# Where the noiseless tail enters F = 1 + γ

**Premises.** A parallel tank $R, L, C$ of high quality factor carries the differential voltage $v=A\cos\varphi$. Two matched, memoryless, saturated MOS transistors without output conductance drive it with $i=(I_1-I_2)/2$. Their transconductances are $g_1,g_2$, and their white noise has one-sided density $4kT\gamma g_{1,2}$. The tail source has infinite output impedance.

A current pulse shifts the phase in proportion to $\sin\varphi$, so a source of density $S(\varphi)$ counts as $\langle S\sin^2\varphi\rangle$, averaged over a cycle. The tank resistor gives $2kT/R$. $F$ is the total divided by this.

## Step 1: find the assumption

Let the transistors inject noise $i_1,i_2$. With a noiseless tail, the changes in $I_1$ and $I_2$ sum to zero, and the tank receives

$$\frac{g_2i_1-g_1i_2}{g_1+g_2},\qquad S=4kT\gamma g,\qquad g=\frac{g_1g_2}{g_1+g_2}=\frac{di}{dv}.$$

Energy balance requires $A/R=2\langle i\cos\varphi\rangle$. Integration by parts turns this into $\langle g\sin^2\varphi\rangle=1/(2R)$. Hence $F=1+\gamma$, whatever the shape of $i(v)$.

**Predict:** the tail now carries noise $i_t$. How much reaches the tank when $v=0$?

## Step 2: let the tail be noisy

The changes now sum to $i_t$, which adds to the tank current

$$\frac{g_1-g_2}{2(g_1+g_2)}\,i_t .$$

At $v=0$ the transistors match, so the answer is zero. For tail noise of density $4kT\gamma g_t$, independent of the pair's noise,

$$\Delta F=2R\gamma g_t\left\langle\frac{(g_1-g_2)^2}{4(g_1+g_2)^2}\sin^2\varphi\right\rangle .$$

**Predict:** does $\Delta F$ near start-up scale as $A$ or as $A^2$?

## Step 3: expand near threshold

Take the square law $I=\beta V_{ov}^2/2$, with overdrive $V_0$ in each transistor at balance. Then $I_T=\beta V_0^2$. With $a=A/(2V_0)$ and both transistors conducting,

$$i=g_0v\sqrt{1-a^2\cos^2\varphi},\quad g_0=\frac{\beta V_0}{2},\quad \frac{g_1-g_2}{g_1+g_2}=\frac{a\cos\varphi}{\sqrt{1-a^2\cos^2\varphi}} .$$

Since $\langle\sin^2\varphi\cos^2\varphi\rangle=1/8$, the leading term is quadratic in amplitude:

$$\Delta F\simeq\frac{\gamma g_tR\,a^2}{16}.$$

**Predict:** what sets $a$?

Energy balance does. Write the small-signal loop gain as $g_0R=1+\varepsilon$. To order $a^2$,

$$\frac{1}{1+\varepsilon}=1-\frac{3a^2}{8}\quad\Rightarrow\quad a^2\simeq\frac{8\varepsilon}{3}.$$

A square-law tail transistor with overdrive $V_t$ has $g_t=2I_T/V_t$, so $g_tR\simeq4V_0/V_t$ at leading order. Therefore

$$\boxed{F\simeq1+\gamma+\frac{2}{3}\,\gamma\,\frac{V_0}{V_t}\,\varepsilon}$$

The correction depends on drive and on the overdrive ratio, so the independence from waveform and device size is lost at first order in $\varepsilon$.

## Step 4: put in a size

Consider a model pair with $\varepsilon=$ 0.05, assumed $\gamma=$ 0.8 for all three transistors, and assumed overdrives $V_0=$ 0.15 V and $V_t=$ 0.3 V.

**Predict:** is $\Delta F$ above or below one tenth of $\gamma$?

| Quantity | Value |
|---|---|
| $F$ with noiseless tail | 1.80 |
| $\Delta F$, first order | 0.0133 |
| $\Delta F$, Step 2 average with $a$ from the full energy balance | 0.0138 |
| Rise in phase noise at fixed $A$, from the full $\Delta F$ | 0.033 dB |

It is below. At fixed $V_0/V_t$, halving $\varepsilon$ halves the first-order correction, and as $\varepsilon\to0$ the noise factor returns to $1+\gamma$.

Step 3's first-order correction is plotted against $\varepsilon$ beside the full $\Delta F$, with $\gamma=$ 0.8, $V_0=$ 0.15 V and $V_t=$ 0.3 V held fixed. The two merge towards threshold, while at larger $\varepsilon$ the full curve rises above the straight line.

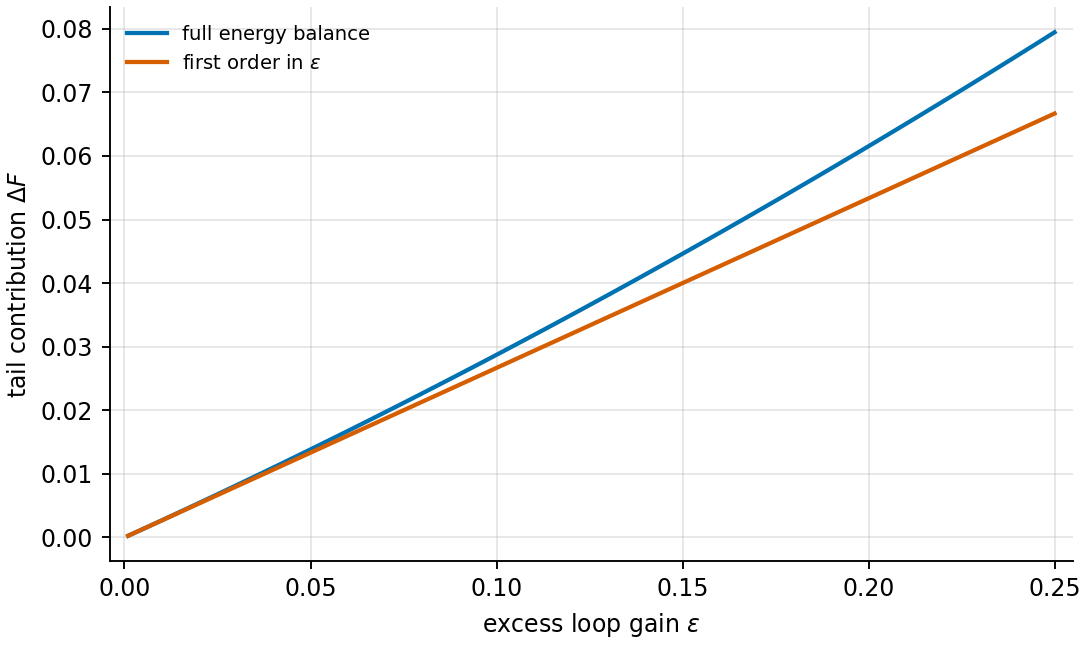

